Threshold of a quarter-wave-shifted laser: find the broken step

A silicon grating under bonded InP wells is modelled with κL = 4 and an assumed coupling κ = 20 cm⁻¹, so L = 2 mm. A second laser keeps κ but has κL = 1. What gain does it need?

Premises: index grating, uniform gain, no facet reflection, operation at the Bragg frequency, and a pointlike quarter-wave shift at the centre. The net modal power gain is g, and α = g/2 is the amplitude gain.

In each half, s is the distance inward from the end. A travels outward and B inward, with phases chosen to make both real:

dA/ds = −αA + κB
dB/ds = αB + κA
A(0) = 1, B(0) = 0

The two grating reflections and the shift together give a round-trip phase of 2π. By mirror symmetry, threshold then requires A = B at s = L/2.

WRONG ATTEMPT (do not use its answer)

1. The equations give d(A² − B²)/ds = −g(A² + B²). With A = B at the shift, g ∫₀^(L/2) (A² + B²) ds = 1.
2. Take the profile without gain: A = cosh κs, B = sinh κs.
3. The integral is sinh(κL)/(2κ), so g = 2κ/sinh(κL).
4. For κL = 1, g = 34.0 cm⁻¹. This is wrong.

Pause and predict: does the profile in line 2 satisfy A = B at the shift?

THE SYMPTOM

It gives B/A = tanh(κL/2) there, which is 0.462 for the short laser instead of 1. For κL = 4 the ratio is 0.964.

THE FAULTY LINE

Line 2 is at fault. It drops α from the profile, while line 1 uses a matching condition that this profile meets only in the limit κL → ∞.

Pause and predict: will keeping α raise or lower the threshold of the short laser?

THE MENDED DERIVATION

Let γ = √(κ² + α²). The solution with gain is

A = cosh γs − (α/γ) sinh γs
B = (κ/γ) sinh γs

Setting A = B at s = L/2 gives

tanh(γL/2) = γ/(κ + α).

Pause and predict: which substitution removes the square root?

Put α = κ sinh θ with θ > 0, so γ = κ cosh θ. Solving the tanh for its argument gives

κL cosh θ = θ + ln coth(θ/2)
g = 2κ sinh θ

The left side minus the right runs from −∞ to +∞. Its slope is κL sinh θ + 1/sinh θ − 1 ≥ 2√(κL) − 1, which is positive for both lasers, so each has one root.

As κL → ∞, θ → 0 and κLθ² → 0. The condition becomes κL ≈ ln(2/θ), hence g → 4κ exp(−κL). The formula of line 3 has the same limit.

THE SIZE OF THE ERROR

κL = 1: line 3 gives 34.0 cm⁻¹, the mended result 61.1 cm⁻¹. Line 3 is 44.3 % too low.

κL = 4: line 3 gives 1.47 cm⁻¹, the mended result 1.52 cm⁻¹. Line 3 is 3.45 % too low.

Keeping α therefore raises the threshold in both model lasers, and the relative error is larger in the short one.

The threshold gain g is plotted on a logarithmic scale against κL, with κ held at 20 cm⁻¹ so that only the length varies. Line 3 lies below the mended result throughout the plotted range, and the two curves draw together as κL grows.

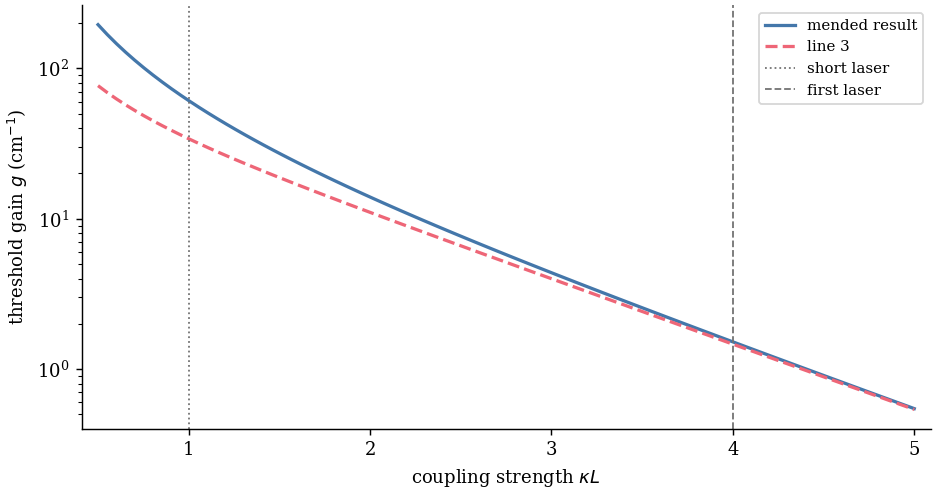

